## Appendix: The continuum assumption in the twisted ring

### The continuum result

Let $P=-i\hbar\,d/dx$ act on absolutely continuous functions on $[0,L]$ with square-integrable derivative. Integration by parts gives

$$\langle\phi|P\psi\rangle-\langle P\phi|\psi\rangle=-i\hbar\,[\phi^*\psi]_0^L. \tag{1}$$

With $\psi(0)=\psi(L)=0$, $P$ is therefore symmetric, and its adjoint carries no boundary condition. The solutions $e^{\mp x/L}$ of $P^\dagger\psi=\pm i(\hbar/L)\psi$ are both normalizable, so the deficiency indices are $(1,1)$. On the half-line the growing solution is lost, the indices are $(1,0)$, and by von Neumann's theorem no self-adjoint extension exists.

On the interval the same theorem gives a one-parameter family of self-adjoint extensions $P_\theta$, on whose domains (1) vanishes:

$$\psi(L)=e^{i\theta}\psi(0),\qquad p_n=\frac{\hbar(2\pi n+\theta)}{L},\quad n\in\mathbb Z. \tag{2}$$

The eigenfunctions $e^{ip_nx/\hbar}$ do not vanish at the ends, so for a particle of mass $m$ no $P_\theta^2/2m$ equals the Dirichlet Hamiltonian.

The assumption examined here is that $x$ is continuous. It makes momentum a derivative, and so enters both (1) and the eigenvalue equation behind (2).

### Dropping the assumption

Replace the interval by $N$ sites of spacing $a=L/N$. Define the shift $(S\psi)_j=\psi_{j+1}$ for $j=0,\dots,N-1$, with $\psi_N=e^{i\theta}\psi_0$. It is unitary, with eigenvectors $\psi_j=e^{iq_nj}$ and eigenvalues $e^{iq_n}$, where

$$q_n=\frac{2\pi n+\theta}{N}=\frac{p_na}{\hbar},\qquad -\pi<q_n\le\pi.$$

Thus $N$ of the wave numbers in (2) survive unchanged. Take nearest-neighbour differences for momentum and kinetic energy:

$$P_a=\frac{\hbar}{2ia}(S-S^\dagger),\qquad H=t\,(2-S-S^\dagger),\qquad t=\frac{\hbar^2}{2ma^2}.$$

Their eigenvalues are

$$\frac{\hbar}{a}\sin q_n=p_n\left[1-\frac{q_n^2}{6}+O(q_n^4)\right],$$

$$E_n=2t(1-\cos q_n)=\frac{p_n^2}{2m}\left[1-\frac{q_n^2}{12}+r_n\right]. \tag{3}$$

The first relative correction to the energy is $-q_n^2/12$, and Taylor's theorem bounds the remainder by $|r_n|\le q_n^4/360$.

### Size in a Möbius annulene model

For $\theta=\pi$ the bond closing the ring changes sign, and $H$ is the Hückel Hamiltonian of a Möbius annulene with equal bonds. For even $N$ its levels form degenerate pairs, $q=\pm\pi/N,\pm3\pi/N,\dots$ Let $N$ be divisible by four, and place $N$ noninteracting electrons two to an orbital. The highest occupied and lowest unoccupied pairs then have $|q|=q_-$ and $q_+$, with $q_\pm=\pi/2\pm\pi/N$.

For $N$ = 16 and an assumed hopping energy $t$ = 2.5 eV, the model gives:

| Pair | Continuum energy $tq^2$ (eV) | First correction (%) | Full change from (3) (%) |
|---|---|---|---|
| Lowest | 0.0964 | −0.321 | −0.321 |
| Highest occupied | 4.72 | −15.7 | −14.8 |
| Lowest unoccupied | 7.81 | −26.0 | −23.5 |

The continuum gap is $\Delta_c=t(q_+^2-q_-^2)=2\pi^2t/N$. By (3), its first relative correction is

$$\delta=-\frac{q_+^4-q_-^4}{12(q_+^2-q_-^2)}=-\frac{\pi^2}{24}\left(1+\frac{4}{N^2}\right),$$

while the full lattice gap is

$$\Delta=2t(\cos q_--\cos q_+)=4t\sin\frac{\pi}{N}.$$

Here $\delta$ = −41.8%, which lowers the gap from 3.08 eV to 1.80 eV, compared with $\Delta$ = 1.95 eV.

At fixed $n$ the relative correction in (3) falls as $N^{-2}$. At half filling, however, $q_\pm\to\pi/2$ and $\Delta/\Delta_c\to2/\pi$ as $N\to\infty$, so enlarging the ring does not remove the relative error of the continuum gap.

The plot below shows how far the full lattice values of the gap and of two pair energies lie below their continuum values, in relative terms that do not depend on $t$, for $\theta=\pi$ at half filling; the curves interpolate between values of $N$ divisible by four. The lowering of the lowest pair falls as $N^{-2}$, whereas that of the highest occupied pair grows and levels off as $q_-$ approaches $\pi/2$. The lowering of the gap changes little with $N$ and tends to $1-2/\pi$ = 36.3%.

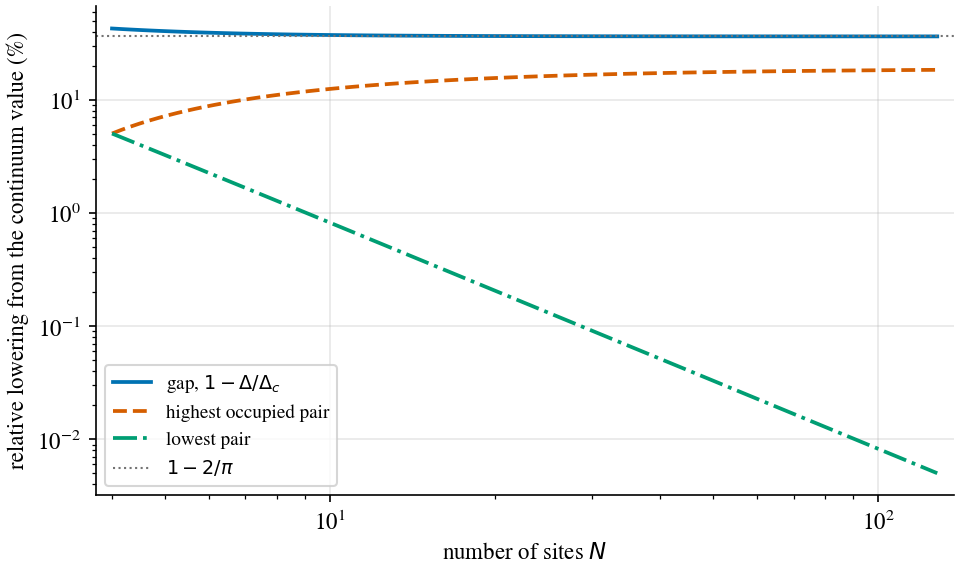

